# Space-charge resistance of an avalanching drain-body junction

**Result.** Carriers are made in a thin avalanche zone at fixed peak field and drift at saturated velocity $v$ across a one-sided depletion layer of zero-current width $W$ and area $A$. In the limit of small current the layer has the differential resistance
$$R_{sc}=\frac{W^2}{2\varepsilon vA}.$$

## Comments on the terms

**"One-sided depletion layer."** The junction is that of an n⁺ drain on the p-type body of a bulk NMOS transistor. The $x$ axis points from the drain into the body, with the metallurgical junction at $x=0$. The drain is doped so heavily that its own depletion width is set to zero. The layer then fills $0<x<W$ and holds ionised acceptors of charge density $-qN_A$, where $q>0$ is the elementary charge. Under reverse bias the field $E(x)$ points along $+x$. It is largest at $x=0$, where it equals $E_m$, and it vanishes at the edge of the neutral body.

**"Resistance" of what?** The voltage is the electrostatic drop across the layer,
$$V=\int_0^{\text{edge}}E\,dx .$$
It differs from the applied reverse bias by the built-in potential, taken as constant, and by the ohmic drops in the neutral regions. Those ohmic drops are counted separately, so $R_{sc}=dV/dI$ belongs to the depletion layer. The current $I=JA$ is positive along $+x$ and is spread evenly over $A$.

**"Carriers": which ones?** Each ionisation event at $x\approx0$ makes an electron and a hole. The field drives the electron towards $-x$, straight into the drain, and the hole towards $+x$, through the whole layer. The carriers that cross the layer are therefore holes. Their density is $p=J/(qv)$, and their positive charge offsets part of the negative acceptor charge.

**"At fixed peak field": why fixed?** Let the avalanche zone have a fixed thickness $\ell$, a uniform field $E_m$, and one ionisation coefficient $\alpha(E)$ for both carriers. A current that enters the zone is multiplied by $M=1/(1-\alpha\ell)$. A steady current with no primary current to feed it requires $\alpha(E_m)\,\ell=1$. If $\alpha$ rises strictly with field, this equation has one root $E_m$, and the current does not appear in it. More current must then come with the same peak field, and the extra voltage has to be found elsewhere in the layer.

## Route 1: Poisson's equation and the full voltage curve

**Step 1: the field.** With acceptors and drifting holes in the layer, Gauss's law reads
$$\frac{dE}{dx}=\frac{q(p-N_A)}{\varepsilon}=-\frac{1}{\varepsilon}\left(qN_A-\frac{J}{v}\right).$$
For uniform $N_A$ the right side does not depend on $x$. With $E(0)=E_m$,
$$E(x)=E_m-\frac{1}{\varepsilon}\left(qN_A-\frac Jv\right)x .$$
The holes make the field fall less steeply.

**Step 2: the edge moves.** The field vanishes at
$$W(J)=\frac{\varepsilon E_m}{qN_A-J/v}=\frac{W}{1-J/J_0},\qquad W=\frac{\varepsilon E_m}{qN_A},\qquad J_0=qN_Av .$$
The layer widens with current. The expression requires $J<J_0$, which means that the hole density stays below the acceptor density.

**Step 3: the voltage.** The field profile is a triangle of height $E_m$ and base $W(J)$, so
$$V(J)=\frac{E_mW(J)}{2}=\frac{V_0}{1-J/J_0},\qquad V_0=\frac{E_mW}{2}=\frac{qN_AW^2}{2\varepsilon}.$$
Here $V_0$ is the drop at the onset of breakdown.

**Step 4: the slope.** Write $I_0=J_0A$. Differentiation gives
$$\frac{dV}{dI}=\frac{V_0}{I_0}\,\frac{1}{(1-I/I_0)^2}.$$
At $I\to0$ this becomes
$$\frac{V_0}{I_0}=\frac{qN_AW^2}{2\varepsilon}\cdot\frac{1}{qN_AvA}=\frac{W^2}{2\varepsilon vA}=R_{sc}.$$
The doping cancels at fixed $W$. It remains in the result through $W$ itself.

**Comment: a frozen edge gives the same slope.** Suppose the edge is held at $W$. The added field is $Jx/(\varepsilon v)$, and its integral from $0$ to $W$ is $JW^2/(2\varepsilon v)$, which already has the slope $R_{sc}$. To see what became of the widening, put $r=J/J_0$ and split the full voltage rise at the old edge:
$$V(J)-V_0=V_0\frac{r}{1-r}=\underbrace{V_0\,r}_{0<x<W}+\underbrace{V_0\frac{r^2}{1-r}}_{x>W}.$$
The second term is the area of a small triangle. Its height is the field $rE_m$ at the old edge, and its base is the added width $Wr/(1-r)$. Both factors vanish with the current, so their product is of second order and drops out of the slope at $I=0$.

## Route 2: displacement current during turn-on

This route uses neither the acceptor charge nor Poisson's equation. It follows the current in time, from zero to a steady value, and reads the change of field from the displacement current.

**Step 1: total current.** Let the current be switched on at $t=0$, with the layer at the onset of breakdown before that. The Ampère–Maxwell law has a divergence-free total current. In one dimension the total current density $J_T$ is therefore the same at every $x$:
$$J_T(t)=J_c(x,t)+\varepsilon\frac{\partial E(x,t)}{\partial t}.$$
Here $J_c$ is the hole current density.

**Step 2: delay.** Between the avalanche zone and the edge no holes are made or lost. All of them move at $v$, so their current pattern travels unchanged:
$$J_c(x,t)=J_c(0,t-x/v).$$
The point $x=0$ now stands for the exit of the thin avalanche zone.

**Step 3: integrate over time.** Let $\Delta E(x,t)$ be the change of field since $t=0$. No hole current flows before $t=0$, so for $t>x/v$
$$\varepsilon\,\Delta E(x,t)=\int_0^tJ_T\,dt'-\int_0^{t-x/v}J_c(0,t')\,dt'.$$
At $x=0$ the same equation reads
$$\varepsilon\,\Delta E(0,t)=\int_0^tJ_T\,dt'-\int_0^{t}J_c(0,t')\,dt'.$$
Subtraction removes the total current:
$$\varepsilon\,[\Delta E(x,t)-\Delta E(0,t)]=\int_{t-x/v}^{t}J_c(0,t')\,dt'.$$
The right side is the hole charge per area that has left the avalanche zone and has not yet passed $x$.

**Step 4: the steady state.** At late times $J_c(0,t)$ has settled to $J$, and the peak field has its fixed value, so $\Delta E(0,t)=0$. Hence
$$\Delta E(x)=\frac{Jx}{\varepsilon v},\qquad 0<x<W .$$

**Comment: does the shape of the turn-on matter?** Take $J_c(0,t)=J(1-e^{-t/s})$ with rise time $s$. The integral of Step 3 is then
$$\int_{t-x/v}^{t}J_c(0,t')\,dt'=\frac{Jx}{v}-Js\left(e^{x/(vs)}-1\right)e^{-t/s}.$$
The last term dies out with $t$ and leaves $Jx/v$ for any $s$. In general the integral covers a window of fixed length $x/v$, so once the current has been steady for that long, the earlier history has left the window.

**Step 5: the voltage.** The old layer contributes
$$\int_0^W\frac{Jx}{\varepsilon v}\,dx=\frac{JW^2}{2\varepsilon v}.$$
The layer may also have grown by a strip of width $\Delta W$. The field in the strip lies between zero and its value $JW/(\varepsilon v)$ at the old edge, so the strip adds a voltage between zero and $JW\,\Delta W/(\varepsilon v)$. Divided by $J$, this bound is $W\,\Delta W/(\varepsilon v)$, which vanishes as $J\to0$ because $\Delta W$ does. With $J=I/A$,
$$\lim_{I\to0}\frac{\Delta V}{I}=\frac{W^2}{2\varepsilon vA}=R_{sc}.$$

**Comment: where the one half comes from.** Write $\tau=W/v$ for the transit time and $C=\varepsilon A/W$ for the capacitance of a slab as thick as the layer. Then
$$R_{sc}=\frac{\tau}{2C}.$$
The holes in transit carry the charge $I\tau$. At fixed peak field, a hole at $x$ raises the field between itself and the edge, over the distance $W-x$. Holes spread evenly over the layer have the mean distance $W/2$. The charge $I\tau$ therefore produces half the voltage $I\tau/C$ that it would produce if it all sat at $x=0^+$, just beyond the point where the field is pinned.

## Numbers for a model junction

The model junction has an assumed relative permittivity of 12, an assumed acceptor density of 10¹⁷ cm⁻³, an assumed peak field of 6 × 10⁵ V/cm and an assumed saturated velocity of 10⁷ cm/s. Its area is set to 10⁻⁶ cm² and its current to 10 mA. The formulas above give:

| Quantity | Value |
|---|---|
| Zero-current width $W$ | 398 nm |
| Drop at onset $V_0$ | 11.9 V |
| Transit time $\tau$ | 3.98 × 10⁻¹² s |
| Limiting current $I_0$ | 160 mA |
| Space-charge resistance $R_{sc}$ | 74.5 Ω |
| Linear voltage rise $R_{sc}I$ | 0.745 V |
| Full voltage rise $V-V_0$ | 0.795 V |
| Part of the rise beyond the old edge | 0.0496 V |
| Differential resistance at the set current | 84.8 Ω |

The linear and full rises differ by the part beyond the old edge, as the split in Route 1 requires.

The current $I$ is varied in the figure, while the permittivity, acceptor density, peak field, saturated velocity and area keep the values of the model junction. The full voltage rise $V-V_0$ starts along the straight line $R_{sc}I$ and then bends upwards away from it. At half the limiting current, 80.1 mA, it is twice the linear rise.

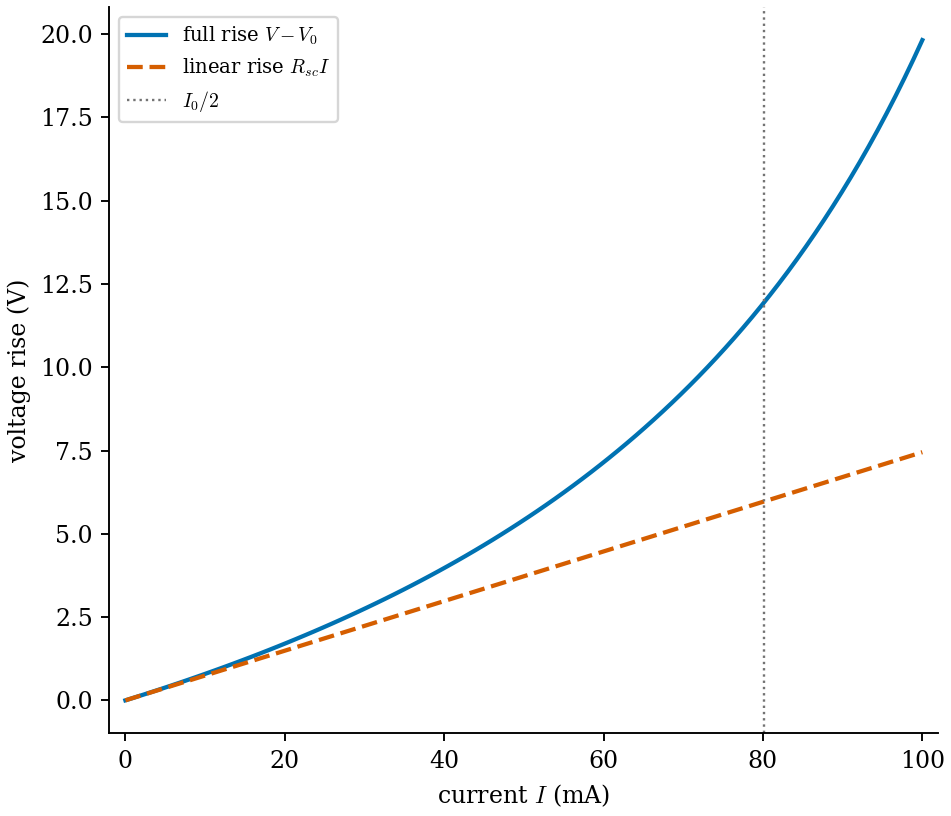

## What each route assumes

**Shared premises.** Both routes take one-dimensional flow, a constant permittivity, a constant temperature, and a peak field that is the same before and after the current is raised. In both, the holes move at $v$ through the whole zero-current layer, including the low-field end near the edge. Both also take an avalanche zone of zero thickness and no electron current in the layer. The last two premises can be relaxed, as shown below.

**Route 1 alone.** It assumes uniform doping and a steady state, and it extends the saturated drift to the moving edge $W(J)$. In return it gives the voltage at every current below $I_0$, not just the initial slope.

**Route 2 alone.** It assumes that the layer can be brought to its steady state by a turn-on during which no carriers other than the avalanche holes enter $0<x<W$. It also assumes that the added strip shrinks to nothing with the current, and that the field there does not exceed its value at the old edge. It does not assume uniform doping. If the holes keep the speed $v$ in the strip as well, and the acceptor density beyond the old edge is at least some $N_{min}>0$, Gauss's law secures both strip premises for $J<qN_{min}v$: the field falls through the strip, and
$$\Delta W\le\frac{JW/v}{qN_{min}-J/v}.$$

**Comment: a graded body as a test.** Let the acceptor density be
$$N_A(x)=\frac{\varepsilon E_m}{qW}\left(\frac12+\frac xW\right).$$
With $u=x/W$ and $g=JW/(\varepsilon vE_m)$, Poisson's equation gives
$$\frac{E}{E_m}=1-\frac{u+u^2}{2}+gu .$$
For $g<\tfrac12$ the peak stays at $u=0$. The edge lies at $u=\tfrac12\left[2g-1+\sqrt{(1-2g)^2+8}\right]$, which is 1 at zero current. Integrating to this edge and differentiating at $g=0$ gives $d(V/E_mW)/dg=\tfrac12$. In ordinary units this is again $W^2/(2\varepsilon vA)$.

**Comment: relaxing "thin".** Let pairs be made evenly over $0<x<\ell$, let electrons and holes share the speed $v$, and hold $E(0)$ fixed. In this zone the hole current rises from $0$ to $J$ while the electron current falls from $J$ to $0$. The net mobile charge density is $(J/v)(2x/\ell-1)$, which integrates to zero over the zone. The added field is therefore
$$\Delta E=\frac{J}{\varepsilon v}\left(\frac{x^2}{\ell}-x\right)\ (x<\ell),\qquad \Delta E=\frac{J}{\varepsilon v}(x-\ell)\ (\ell<x<W).$$
Integration over the layer gives
$$R=R_{sc}\left[1-\frac{2\ell}{W}+\frac{2\ell^2}{3W^2}\right].$$
The bracket tends to 1 as $\ell/W\to0$. For an assumed ratio $\ell/W$ of 0.1 it is 0.807.

**Comment: relaxing "no electrons".** If the source injects electrons into the body, some can reach the drain layer and cross it towards the drain. Let them carry the fraction $f$ of the total current in the layer, again at speed $v$. Holes carry the rest, so the net mobile charge density is
$$\frac{(1-f)J-fJ}{v}=\frac{(1-2f)J}{v}.$$
The thin zone multiplies the injected electron current $fJ$ up to $J$, so $f=1/M$. With $M=1/(1-\alpha\ell)$, a constant $f$ means a constant peak field. Along such a line of operation, Route 1 with $J$ replaced by $(1-2f)J$ in the space charge gives
$$\left.\frac{dV}{dI}\right|_{I\to0}=(1-2f)\,\frac{W^2}{2\varepsilon vA},$$
where $W$ belongs to the peak field set by that $f$. The slope vanishes at $f=\tfrac12$ and is negative for larger $f$, because the electrons then add more to the acceptor charge than the holes remove. The stated result is the case $f=0$, in which the avalanche sustains itself without injection from the source.